\section{Minimum layer interdiffusion against group-V pressure}

An AlGaAs--GaAs superlattice loses its layers when Al and Ga exchange places on the group-III sublattice. Two defects carry this exchange in the model treated here: the triply negative group-III vacancy $V^{3-}$ and the doubly positive group-III interstitial $I^{2+}$. Arsenic vapour raises the population of the first and lowers that of the second, so at a fixed electron concentration the interdiffusion coefficient has a minimum at a definite pressure. This section derives that pressure and the coefficient reached there.

\subsection{Premises and conventions}

The symbol $P$ denotes the partial pressure of As$_4$, $P_0$ a fixed reference pressure, $T$ the anneal temperature and $k$ Boltzmann's constant. The electron and hole concentrations are $n$ and $p$, the intrinsic concentration at $T$ is $n_i$, and
\begin{equation}
u=\frac{n}{n_i}.
\label{eq:udef}
\end{equation}
Defect populations are given as fractions $x_V$ and $x_I$, each counted per group-III site. The premises are these.

\begin{enumerate}
\item The vapour is an ideal gas, and the defects are dilute and do not interact. Defects, electrons and vapour are in mutual equilibrium throughout the stack during the anneal.
\item Electrons and holes obey Boltzmann statistics.
\item Al and Ga differ by their label alone: they have the same defect formation energies and the same jump rates, and $n_i$ is the same in all layers.
\item Silicon is spread uniformly and supplies a fixed net concentration $N$ of ionised donors, independent of $P$. The charge of the native defects is left out of the neutrality condition.
\item $V^{3-}$ and $I^{2+}$ are the mobile defects that are counted, and their displacements of a given atom are uncorrelated with each other.
\end{enumerate}

\subsection{Defect populations}

The chemical potential of the ideal vapour is
\begin{equation}
\mu_g=\mu_0+kT\ln\frac{P}{P_0},
\label{eq:gas}
\end{equation}
where $\mu_0$ depends on $T$ and on the chosen $P_0$. Boltzmann statistics give $n=n_i\exp[(E_F-E_i)/kT]$, where $E_F$ is the Fermi level and $E_i$ its position at $n=n_i$. With the definition of $u$,
\begin{equation}
E_F=E_i+kT\ln u .
\label{eq:fermi}
\end{equation}

A vacancy forms when an arsenic atom from the vapour occupies a new arsenic site and the group-III site created with it stays empty. The empty site takes up three electrons:
\begin{equation}
\tfrac14\,\mathrm{As_4}+3e^-\rightleftharpoons \mathrm{As_{As}}+V^{3-}.
\label{eq:vreaction}
\end{equation}
Let $G_V$ be the free energy of the products without the configurational entropy of distributing the vacancies. For dilute vacancies that entropy adds $kT\ln x_V$ to the chemical potential. Equality of the free energies on both sides of the reaction requires
\begin{equation}
G_V+kT\ln x_V=\tfrac14\mu_g+3E_F .
\label{eq:vbalance}
\end{equation}
Insertion of Eqs.~(\ref{eq:gas}) and (\ref{eq:fermi}) and solution for $x_V$ give
\begin{equation}
x_V=x_V^{0}\left(\frac{P}{P_0}\right)^{1/4}u^{3},\qquad
x_V^{0}=\exp\frac{\mu_0/4+3E_i-G_V}{kT}.
\label{eq:xv}
\end{equation}
The prefactor $x_V^0$ is the fraction of $V^{3-}$ at $P=P_0$ and $u=1$. The exponent $1/4$ counts As$_4$ molecules per vacancy, and the exponent 3 counts electrons.

An interstitial forms when a lattice pair is dissolved. Its arsenic atom goes into the vapour, its metal atom goes to an interstitial position, and two electrons are released:
\begin{equation}
\mathrm{III_{III}}+\mathrm{As_{As}}\rightleftharpoons I^{2+}+2e^-+\tfrac14\,\mathrm{As_4}.
\label{eq:ireaction}
\end{equation}
Let $c_j$ be the fraction of metal $j$ (Al or Ga) on the group-III sublattice. Because the metals differ by label alone, they mix ideally, and the chemical potential of a lattice pair that contains metal $j$ is $g_p+kT\ln c_j$, with the same $g_p$ for both. For the interstitials of metal $j$, with fraction $x_{I,j}$, equilibrium reads
\begin{equation}
g_p+kT\ln c_j=G_I+kT\ln x_{I,j}+2E_F+\tfrac14\mu_g .
\label{eq:ibalance}
\end{equation}
Here $G_I$ is the free energy of the charged interstitial without its configurational part. Each $x_{I,j}$ is therefore proportional to $c_j$. Summation over both metals, with $c_{\mathrm{Al}}+c_{\mathrm{Ga}}=1$, gives a total that does not depend on composition:
\begin{equation}
x_I=x_I^{0}\left(\frac{P}{P_0}\right)^{-1/4}u^{-2},\qquad
x_I^{0}=\exp\frac{g_p-G_I-2E_i-\mu_0/4}{kT}.
\label{eq:xi}
\end{equation}
Both signs are reversed against the vacancy because arsenic and electrons now stand on the product side.

\subsection{The interdiffusion coefficient}

Consider one metal atom on the group-III sublattice, which is face-centred cubic with 12 nearest neighbours at distance $s$. A neighbouring site is vacant with probability $x_V$, and the atom exchanges with a vacancy there at rate $\omega$. The total jump rate is $12\,\omega x_V$. For a random walk in three dimensions the diffusion coefficient is one sixth of the jump rate times $s^2$. A correlation factor $f_V$ accounts for the return jumps into the same vacancy, and it is independent of $x_V$ because the vacancies act separately. The vacancy path thus contributes
\begin{equation}
D_V=\tfrac16 f_V s^2\,(12\,\omega x_V)=2f_V s^2\omega\,x_V .
\label{eq:dv}
\end{equation}

For the interstitial path, equal behaviour of all metal atoms means that, to first order in the defect fractions, an atom spends a fraction $x_I$ of a long time as an interstitial. Let $6d_I$ be its mean square displacement per unit time spent in that state, with the steps of entering and leaving lattice sites included. Then
\begin{equation}
D_I=d_I\,x_I .
\label{eq:di}
\end{equation}
The quantities $f_V$, $s$, $\omega$ and $d_I$ are taken to depend on $T$ and not on $P$ or $u$. Uncorrelated displacements have additive mean squares, so the coefficients add: $D=D_V+D_I$. Since Al and Ga perform the same random walk, this $D$ also governs the spreading of the composition profile.

Let $D_V^0$ and $D_I^0$ be the two contributions at $P=P_0$ and $u=1$. Equations~(\ref{eq:xv}) and (\ref{eq:xi}) then give
\begin{equation}
D=D_V^0\left(\frac{P}{P_0}\right)^{1/4}u^3+D_I^0\left(\frac{P}{P_0}\right)^{-1/4}u^{-2}.
\label{eq:dref}
\end{equation}
With the abbreviations
\begin{equation}
a=D_V^0P_0^{-1/4},\qquad b=D_I^0P_0^{1/4},
\label{eq:ab}
\end{equation}
the same coefficient is
\begin{equation}
D(P,u)=aP^{1/4}u^3+bP^{-1/4}u^{-2}.
\label{eq:dab}
\end{equation}
The constants $a$ and $b$ carry different dimensions, and $b/a$ has the dimension of the square root of a pressure.

\subsection{The electron ratio under fixed doping}

A minimum over $P$ at constant $u$ requires that $u$ not change with $P$. Premise 4 secures this. Neutrality reads $n-p=N$, and Boltzmann statistics give $np=n_i^2$. Division of the neutrality condition by $n_i$ yields
\begin{equation}
u-\frac1u=\frac{N}{n_i}.
\label{eq:neutral}
\end{equation}
Multiplication by $u$ produces a quadratic equation whose positive root is
\begin{equation}
u=\frac{N}{2n_i}+\sqrt{1+\left(\frac{N}{2n_i}\right)^2}.
\label{eq:uroot}
\end{equation}
The pressure does not appear, so $u$ is a constant during the minimisation.

\subsection{Minimum over pressure}

Both terms of Eq.~(\ref{eq:dab}) are positive. Their product is
\begin{equation}
D_VD_I=\left(aP^{1/4}u^3\right)\left(bP^{-1/4}u^{-2}\right)=ab\,u ,
\label{eq:product}
\end{equation}
from which the pressure has cancelled. The sum of reactions (\ref{eq:vreaction}) and (\ref{eq:ireaction}) explains this result. Arsenic drops out, and
\begin{equation}
\mathrm{III_{III}}+e^-\rightleftharpoons V^{3-}+I^{2+}
\label{eq:frenkel}
\end{equation}
remains. One electron is consumed per defect pair, which is the origin of the single power of $u$ in the product.

The sum of two positive numbers can be written as a square plus a term fixed by their product:
\begin{equation}
D=\left(\sqrt{D_V}-\sqrt{D_I}\right)^2+2\sqrt{D_VD_I}
=\left(\sqrt{D_V}-\sqrt{D_I}\right)^2+2\sqrt{ab\,u}.
\label{eq:square}
\end{equation}
The last term does not depend on $P$, and the square cannot be negative. Hence $D\ge 2\sqrt{ab\,u}$ at every pressure, with equality if and only if $D_V=D_I$. This condition is
\begin{equation}
aP^{1/4}u^3=bP^{-1/4}u^{-2}
\quad\Longrightarrow\quad
P^{1/2}=\frac{b}{a}\,u^{-5}.
\label{eq:equal}
\end{equation}
Squaring gives a single positive pressure. The minimum is therefore
\begin{equation}
D_m=2\sqrt{ab\,u}\qquad\text{at}\qquad P_m=\left(\frac ba\right)^2u^{-10}.
\label{eq:result}
\end{equation}
In terms of the reference coefficients, Eq.~(\ref{eq:ab}) turns this into
\begin{equation}
D_m=2\sqrt{D_V^0D_I^0\,u},\qquad
P_m=P_0\left(\frac{D_I^0}{D_V^0}\right)^2u^{-10}.
\label{eq:resultref}
\end{equation}

The origin of the exponents becomes visible when the vacancy carries charge $-r$ and the interstitial charge $+q$, in units of the elementary charge. The two terms are then proportional to $u^r$ and $u^{-q}$, and the same steps lead to
\begin{equation}
D_m=2\sqrt{ab}\,u^{(r-q)/2},\qquad P_m=\left(\frac ba\right)^2u^{-2(r+q)}.
\label{eq:general}
\end{equation}
The minimum value depends on the difference of the charge numbers, and the pressure at which it lies depends on their sum. For $r=3$ and $q=2$ the exponents are $1/2$ and $-10$. Doubling $u$ thus raises $D_m$ by the factor $\sqrt2$ and lowers $P_m$ by the factor $2^{10}$.

\subsection{Shape of the minimum}

At $P_m$ each path contributes $\sqrt{ab\,u}$. At another pressure the vacancy term is larger by the factor $(P/P_m)^{1/4}$ and the interstitial term smaller by the same factor. Their sum is
\begin{equation}
D=\sqrt{ab\,u}\left[\left(\frac{P}{P_m}\right)^{1/4}+\left(\frac{P}{P_m}\right)^{-1/4}\right]
=D_m\cosh\left(\frac14\ln\frac{P}{P_m}\right).
\label{eq:cosh}
\end{equation}
Three consequences follow from the properties of the hyperbolic cosine.

First, $D$ is symmetric in $\ln P$ about $\ln P_m$: the pressures $P$ and $P_m^2/P$ give the same interdiffusion.

Second, $D$ falls with pressure below $P_m$ and rises above it. If the attainable pressures form an interval that does not contain $P_m$, the smallest $D$ lies at the end of the interval nearer to $P_m$.

Third, the condition $D\le\kappa D_m$ with $\kappa>1$ defines the window
\begin{equation}
P_m\,e^{-4\,\mathrm{arcosh}\,\kappa}\le P\le P_m\,e^{4\,\mathrm{arcosh}\,\kappa}.
\label{eq:window}
\end{equation}
The factor on either side of $P_m$ depends on $\kappa$ alone and not on the doping. Doping shifts the window along the logarithmic pressure axis without changing its width.

\subsection{Consequence for the layers}

Let $c(z,t)$ be the Al fraction on the group-III sublattice of a periodic stack with period $\Lambda$ along $z$. Since $D$ is uniform and constant in time,
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial z^2}.
\label{eq:fick}
\end{equation}
The profile is a Fourier series with wavenumbers $2\pi m/\Lambda$, where $m$ is a positive integer, about a constant mean. For one component the second derivative multiplies the amplitude by $-(2\pi m/\Lambda)^2$, so that amplitude decays as $\exp(-4\pi^2m^2Dt/\Lambda^2)$. The retained fraction of the fundamental component, $m=1$, is
\begin{equation}
M=\exp\left(-\frac{4\pi^2Dt}{\Lambda^2}\right).
\label{eq:retained}
\end{equation}
At given $t>0$ every harmonic decays less when $D$ is smaller. The pressure $P_m$ therefore preserves all non-zero harmonics best at once, and
\begin{equation}
M_m=\exp\left(-\frac{8\pi^2t}{\Lambda^2}\sqrt{ab\,u}\right)
\label{eq:mmax}
\end{equation}
is the largest retained fraction of the fundamental at this doping, temperature and time.

Equation~(\ref{eq:retained}) contains $D$ and $t$ as a product. The time to reach a prescribed $M$ is inversely proportional to $D$, so an anneal at $P_m$ may last longer than one at $P$ by the factor $D(P)/D_m$ for the same loss of modulation.

\subsection{Illustration: a Si-doped superlattice}

Take a model AlGaAs--GaAs superlattice of period 20 nm, annealed at 1100 K for 7200 s, with a net donor concentration from silicon of 3 × 10¹⁷ cm$^{-3}$. The intrinsic concentration at this temperature is assumed to be 2 × 10¹⁷ cm$^{-3}$. The reference pressure is 10⁵ Pa of As$_4$. The path coefficients at this pressure and $u=1$ are assumed to be $D_V^0=$ 2 × 10⁻¹⁸ cm$^2$\,s$^{-1}$ and $D_I^0=$ 6 × 10⁻¹⁸ cm$^2$\,s$^{-1}$. The numbers that follow belong to this model.

Equation~(\ref{eq:uroot}) gives $u=$ 2, and Eq.~(\ref{eq:fermi}) places the Fermi level 65.7 meV above $E_i$. From Eq.~(\ref{eq:resultref}) the best pressure is $P_m=$ 879 Pa, and the smallest interdiffusion coefficient is $D_m=$ 9.80 × 10⁻¹⁸ cm$^2$\,s$^{-1}$. The table compares the anneal at $P_m$ with anneals at $P_0$ and at the mirror pressure $P_m^2/P_0$. Coefficients are in cm$^2$\,s$^{-1}$.

\begin{center}
\begin{tabular}{lllll}
$P$ (Pa) & $D_V$ & $D_I$ & $D$ & $M$ \\
\hline
10⁵ & 1.60 × 10⁻¹⁷ & 1.50 × 10⁻¹⁸ & 1.75 × 10⁻¹⁷ & 0.288 \\
879 & 4.90 × 10⁻¹⁸ & 4.90 × 10⁻¹⁸ & 9.80 × 10⁻¹⁸ & 0.498 \\
7.72 & 1.50 × 10⁻¹⁸ & 1.60 × 10⁻¹⁷ & 1.75 × 10⁻¹⁷ & 0.288 \\
\end{tabular}
\end{center}

At $P_0$ the vacancy path is the larger one, at the mirror pressure the interstitial path is, and the two totals agree. Lowering the pressure from $P_0$ to $P_m$ divides $D$ by 1.79 and raises the retained fraction of the fundamental from 0.288 to 0.498. For the loss suffered at $P_0$ in 7200 s, the anneal at $P_m$ could last 1.29 × 10⁴ s. With $\kappa=$ 1.1, Eq.~(\ref{eq:window}) allows the pressure to deviate from $P_m$ by a factor of 5.90 in either direction, which is the interval from 149 Pa to 5180 Pa.

The vacancy contribution $D_V$ and the interstitial contribution $D_I$ are compared with their sum $D$ in the figure as the As$_4$ pressure varies, at 1100 K and a fixed net donor concentration of 3 × 10¹⁷ cm$^{-3}$. The two contributions cross at $P_m$, where $D$ has its minimum. Below this pressure $D$ approaches the interstitial line, and above it the vacancy line.

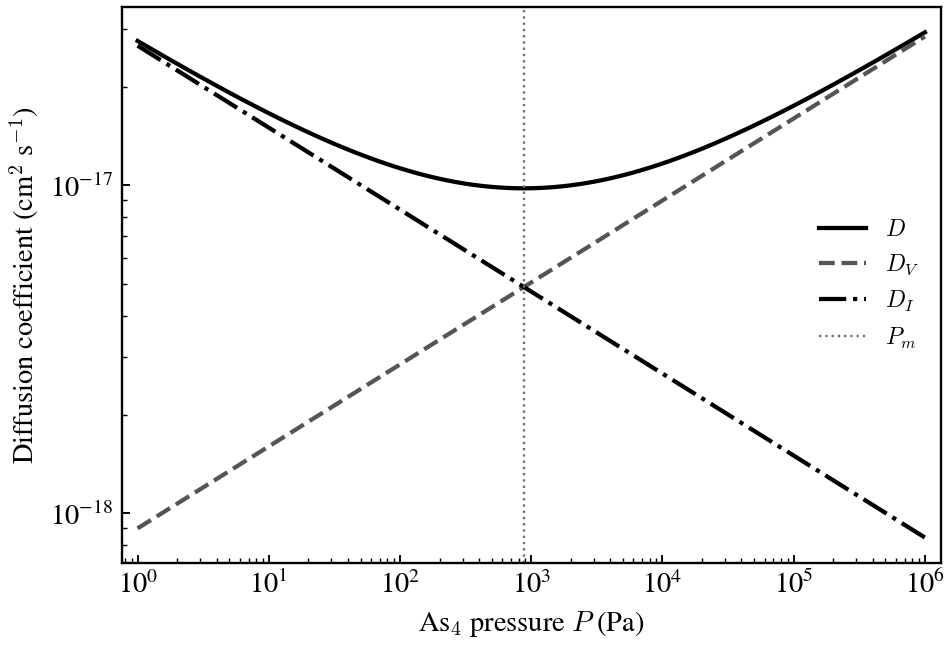

